BEP SLOPE FROM CROSSING POTENTIAL CURVES: RESPONSE TO CHANGES

Setting
CH₄ + 2* → CH₃* + H* on a model (111) metal film, the growth substrate of a graphene channel. * = free surface site. The model stands for the class Ni, Pd, Pt; its parameters belong to none of the three.

Question
How do the C–H cleavage barrier Ea and the rate constant respond when
(1) a change of metal lowers the reaction energy ΔE by δ = 0.2 eV,
(2) the reactant curve becomes steeper by a factor f = 1.5,
(3) the product minimum moves outward by Δd = 0.05 Å,
(4) the curves are parabolas and ΔE falls by δ twice?
In (1)–(3) all other parameters keep their base values.

Premises
- x = C–H stretch; reactant at x = 0 with energy 0, product at x = d with energy ΔE.
- Reactant line: V_R = sR x. Product line: V_P = ΔE + sP(d − x). Both slopes are positive magnitudes.
- Barrier = energy at the crossing; no coupling between the curves, no zero-point energy.
- Rate constant k = A exp(−Ea/kBT), with A fixed and T = 900 K.
- Assumed base values: sR = 3 eV/Å, sP = 2 eV/Å, d = 0.8 Å, ΔE = 0.1 eV.

Result for lines
V_R = V_P gives x‡ = (ΔE + sP d)/(sR + sP).
Ea = sR x‡ = α ΔE + β, with α = sR/(sR + sP) and β = sR sP d/(sR + sP).
Condition: 0 < x‡ < d, i.e. −sP d < ΔE < sR d.
Reverse barrier: Ea − ΔE. Its slope against the reverse reaction energy −ΔE is 1 − α = sP/(sR + sP). The two slopes sum to one.
Base case: α = 0.600, Ea = 1.02 eV.

Prediction by reasoning
(1) The product line sinks, so the crossing slides down the reactant line. Ea falls by a fraction α of δ; the reverse barrier rises by the rest.
(2) The crossing moves to smaller x, where the product line is higher. Ea rises.
(3) At each x the product line rises by sP Δd. The crossing climbs the reactant line. Ea rises.
(4) As the crossing moves inward, the reactant parabola flattens and the product parabola steepens. α falls, so the second drop in ΔE lowers Ea by less than the first.

Calculation
(1) ΔEa = −αδ = −0.120 eV; k changes by a factor 4.70. Reverse barrier: +0.0800 eV.

(2) Write Ea = α(ΔE + sP d). The bracket is fixed and α becomes α′ = f sR/(f sR + sP) = 0.692.
ΔEa = (α′ − α)(ΔE + sP d) = +0.157 eV; k changes by a factor 0.132. The larger α′ also makes Ea more sensitive to ΔE.

(3) ΔEa = α sP Δd = +0.0600 eV; k changes by a factor 0.461. ΔE is fixed, so the reverse barrier rises equally.

Which way does each of the changes (1)–(3) move the crossing? The plot shows the lines near the base crossing, for base values sR = 3 eV/Å, sP = 2 eV/Å, d = 0.8 Å and ΔE = 0.1 eV; each changed line is to be read against the unchanged base line of the other state. Relative to the base barrier, the crossing lies lower and further in for (1), higher and further in for (2), and higher and further out for (3).

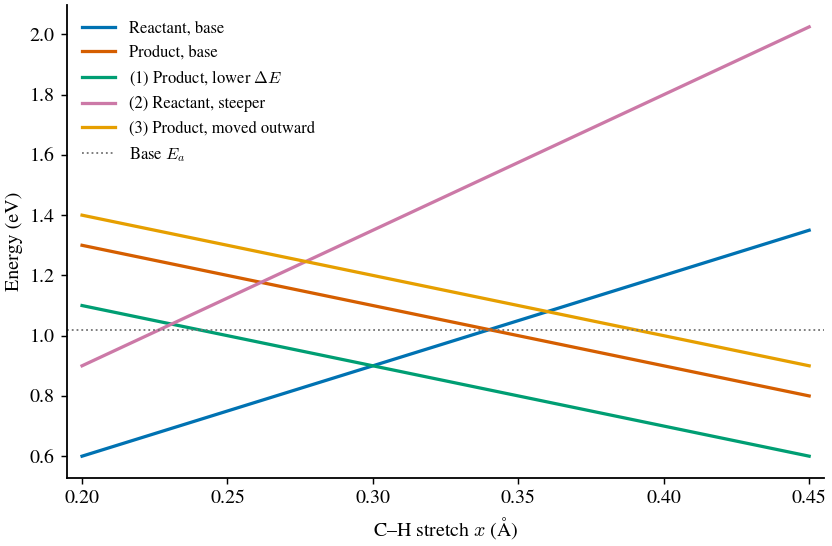

(4) Take V_R = λ(x/d)² and V_P = ΔE + λ(1 − x/d)², with assumed λ = 4 eV.
Crossing: x‡/d = 1/2 + ΔE/(2λ).
Ea = (λ + ΔE)²/(4λ), and α = dEa/dΔE = 1/2 + ΔE/(2λ), for |ΔE| < λ.
First drop: Ea falls by αδ − δ²/(4λ) = 0.100 eV, with α taken at the initial ΔE.
Second drop: α starts lower by δ/(2λ), so the fall is smaller by δ²/(2λ): 0.0950 eV.